\paragraph{What is being counted.}
A photodiode is lit through the surface $x=0$. Its depletion region fills $0<x<W$, and a field-free base lies below. The internal quantum efficiency $\eta$ is the photogenerated carrier flux collected by the junction, divided by the photon flux $\Phi$ that has entered the semiconductor. With absorption coefficient $\alpha$ and minority-carrier diffusion length $L$ in the base,
\begin{equation}
\eta = 1-\frac{e^{-\alpha W}}{1+\alpha L}.
\label{eq:eta}
\end{equation}
The premises are: a single pass of light, one electron--hole pair per absorbed photon, full collection from the depletion region, low injection and a uniform base of unlimited thickness.

\paragraph{Where the factor $1+\alpha L$ comes from.}
Let $z=x-W$, and let $n(z)$ be the light-induced minority density, with diffusivity $D$, lifetime $\tau$ and $L=\sqrt{D\tau}$. In the steady state
\begin{equation}
D\,n''-\frac{D}{L^2}\,n+\alpha\Phi e^{-\alpha(W+z)}=0,
\qquad n(0)=0,\quad n(\infty)=0.
\label{eq:diff}
\end{equation}
Multiply by $e^{-z/L}$, which satisfies $p''=p/L^2$, and integrate by parts twice. The terms in $n$ cancel, and the boundary leaves the flux into the junction,
\begin{equation}
D\,n'(0)=\int_0^\infty e^{-z/L}\,\alpha\Phi e^{-\alpha(W+z)}\,dz
=\Phi\,\frac{\alpha L}{1+\alpha L}\,e^{-\alpha W}.
\label{eq:base}
\end{equation}
A carrier born at depth $z$ in the base is thus collected with probability $e^{-z/L}$. Adding the depletion part $\Phi(1-e^{-\alpha W})$ and dividing by $\Phi$ gives (\ref{eq:eta}).

\paragraph{The pole that is not there.}
For $\alpha L\neq1$ the density itself is
\begin{equation}
n(z)=\frac{\alpha\Phi L^2e^{-\alpha W}}{D(1-\alpha^2L^2)}
\left(e^{-\alpha z}-e^{-z/L}\right).
\end{equation}
At $\alpha L=1$ numerator and denominator vanish together, and the solution of (\ref{eq:diff}) is $n=\Phi e^{-W/L}\,z\,e^{-z/L}/(2D)$. The flux (\ref{eq:base}) passes smoothly through this point.

\paragraph{Why two numbers suffice.}
Equation (\ref{eq:diff}) is linear, so $\eta$ does not depend on $\Phi$. The remaining quantities $\alpha$, $W$, $D$, $\tau$ involve length and time, which leaves two dimensionless groups:
\begin{equation}
u=\alpha W,\qquad v=\alpha L=\alpha\sqrt{D\tau},\qquad
\eta=1-\frac{e^{-u}}{1+v}.
\end{equation}

\paragraph{Weak absorption: a depth, then a correction.}
For $u$ and $v$ both small,
\begin{equation}
\eta=\alpha(W+L)-\alpha^2\left(\frac{W^2}{2}+WL+L^2\right)+\cdots
\label{eq:weak}
\end{equation}
The collecting depth is $W+L$. The second bracket is the first moment of the collection probability, $\int_0^\infty x\,p(x)\,dx$, where $p=1$ in the depletion region and $p=e^{-(x-W)/L}$ below it. Since $\eta=\alpha\int_0^\infty p\,e^{-\alpha x}dx$ and $1-\alpha x\le e^{-\alpha x}\le1$, the first term bounds $\eta$ from above and the two terms together bound it from below, for any $\alpha$. The linear law extrapolates to unity at $\alpha=1/(W+L)$.

\paragraph{One parameter at a time.}
Expanding in one group with the other held fixed gives

\begin{center}
\begin{tabular}{ll}
\hline
Regime & Efficiency with leading correction \\
\hline
$u\to0$ & $\displaystyle \frac{v}{1+v}+\frac{u}{1+v}-\frac{u^2}{2(1+v)}$ \\[2ex]
$v\to0$ & $\displaystyle 1-e^{-u}+v\,e^{-u}-v^2e^{-u}$ \\[1ex]
$v\to\infty$ & $\displaystyle 1-e^{-u}\left(\frac1v-\frac1{v^2}\right)$ \\[2ex]
$u\to\infty$ & $\displaystyle 1-\frac{e^{-u}}{1+v}$ (no expansion needed) \\
\hline
\end{tabular}
\end{center}

The loss $1-\eta$ falls exponentially with $W$ but as $1/L$ at large $L$. To halve it, add $\ln2/\alpha$ to $W$, or replace $L$ by $2L+1/\alpha$. For small increments,
\begin{equation}
\frac{\partial\eta/\partial W}{\partial\eta/\partial L}=1+\alpha L,
\end{equation}
so a small increase in $W$ gains more than an equal increase in $L$.

\paragraph{Which region supplies the signal?}
Equating $1-e^{-u}$ to $v e^{-u}/(1+v)$ gives the width at which depletion region and base contribute equally:
\begin{equation}
W_\ast=\frac1\alpha\ln\frac{1+2v}{1+v}
=\left\{
\begin{array}{ll}
L\left(1-\frac32\alpha L+\cdots\right), & \alpha L\ll1,\\[1ex]
\alpha^{-1}\left(\ln2-\frac{1}{2\alpha L}+\cdots\right), & \alpha L\gg1.
\end{array}\right.
\label{eq:cross}
\end{equation}
The leading forms meet at $\alpha L=\ln2$. A separate crossover, $\alpha L=1$, marks the collection of half the photons that enter the base. For $v<1$ the total efficiency reaches one half at $W_{1/2}=\alpha^{-1}\ln[2/(1+v)]$; for $v\ge1$ it is at least one half at every $W$.

\paragraph{``Thick'' compared with what?}
Give the base a thickness $H$, a back contact that holds $n=0$, and no returning light. The collection probability becomes $\sinh[(H-z)/L]/\sinh(H/L)$, and the efficiency drops by
\begin{equation}
\delta=\alpha e^{-\alpha W}\left[
\frac{e^{-H/L}}{\sinh(H/L)}\int_0^H e^{-\alpha z}\sinh\frac zL\,dz
+\int_H^\infty e^{-\alpha z-z/L}dz\right].
\end{equation}
Replacing $e^{-\alpha z}$ by 1 shows that each term in the bracket is below $Le^{-H/L}$. Hence $\delta<2\alpha L\,e^{-\alpha W-H/L}$. A base several diffusion lengths thick therefore suffices, even if much of the light passes through it.

\paragraph{Numbers for iron-contaminated silicon.}
Take $L=10$ $\mu$m, a wavelength of 940 nm and a temperature of 300 K. The photon energy, 1.32 eV, exceeds the silicon gap of 1.12 eV (compiled value, Wing 2021) but is less than twice the gap. It can therefore pay for one pair but not for two. The model further uses an assumed absorption coefficient of 200 cm$^{-1}$ and an assumed depletion width of 2 $\mu$m; the results below are those of this model.

The groups are $u=$ 0.0400 and $v=$ 0.200. The depletion region contributes 0.0392 and the base 0.160, for a total $\eta=$ 0.199. Truncated expansions give:

\begin{center}
\begin{tabular}{lc}
\hline
Expression & Value \\
\hline
Full result, $1-e^{-u}/(1+v)$ & 0.1993 \\
$u+v$ & 0.2400 \\
Both orders of (\ref{eq:weak}) & 0.1912 \\
$(u+v)/(1+v)$, first order in $u$ & 0.2000 \\
$1-e^{-u}(1-v)$, first order in $v$ & 0.2314 \\
\hline
\end{tabular}
\end{center}

The form that keeps $v$ intact is the closest of the four approximations. Equal contributions would require $W_\ast=$ 7.71 $\mu$m, and half efficiency $W_{1/2}=$ 25.5 $\mu$m. Halving the loss takes a further 34.7 $\mu$m of depletion width, or a diffusion length of 70 $\mu$m at the original width.

The depletion region's contribution is compared with that of the base in the figure, which shows both and their sum $\eta$ against $W$, with $\alpha=200$ cm$^{-1}$ and $L=10$ $\mu$m held fixed. As $W$ grows, the depletion contribution rises and the base contribution falls; they cross at $W_\ast$, well before the total reaches one half at $W_{1/2}$.

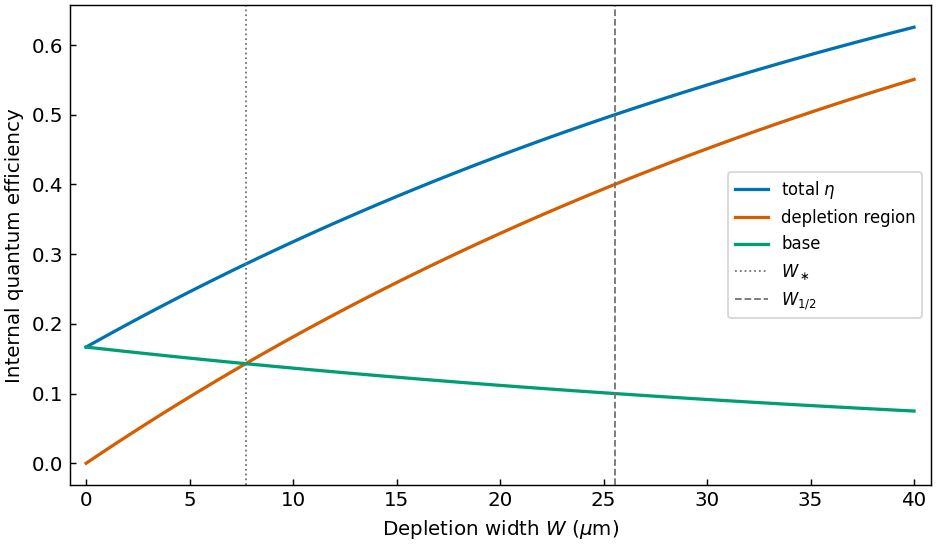

For an assumed base thickness of 50 $\mu$m, equal to the absorption length $1/\alpha$, the finite-base deficit is $\delta=$ 9.74 × 10⁻⁴, below its bound of 0.00259.

\paragraph{Scaling with the iron content.}
Suppose that iron centres carry all the recombination, at a rate proportional to their density $N$, while $D$ and $W$ stay fixed. Then $\tau\propto1/N$ and, relative to a reference density $N_r$ at which $v=v_r$,
\begin{equation}
v=v_r\sqrt{\frac{N_r}{N}},\qquad
\frac{v}{1+v}\simeq
\left\{
\begin{array}{ll}
1-v_r^{-1}\sqrt{N/N_r}, & N\ll v_r^2N_r,\\[1ex]
v_r\sqrt{N_r/N}, & N\gg v_r^2N_r.
\end{array}\right.
\end{equation}
Here $v/(1+v)$ is the collected fraction of the photons entering the base. With the model above as reference, the crossover lies at $N/N_r=$ 0.0400. Four times the reference iron density halves $L$ and lowers $\eta$ from 0.199 to 0.127. As $N$ grows without limit, $\eta$ tends to the depletion contribution, 0.0392.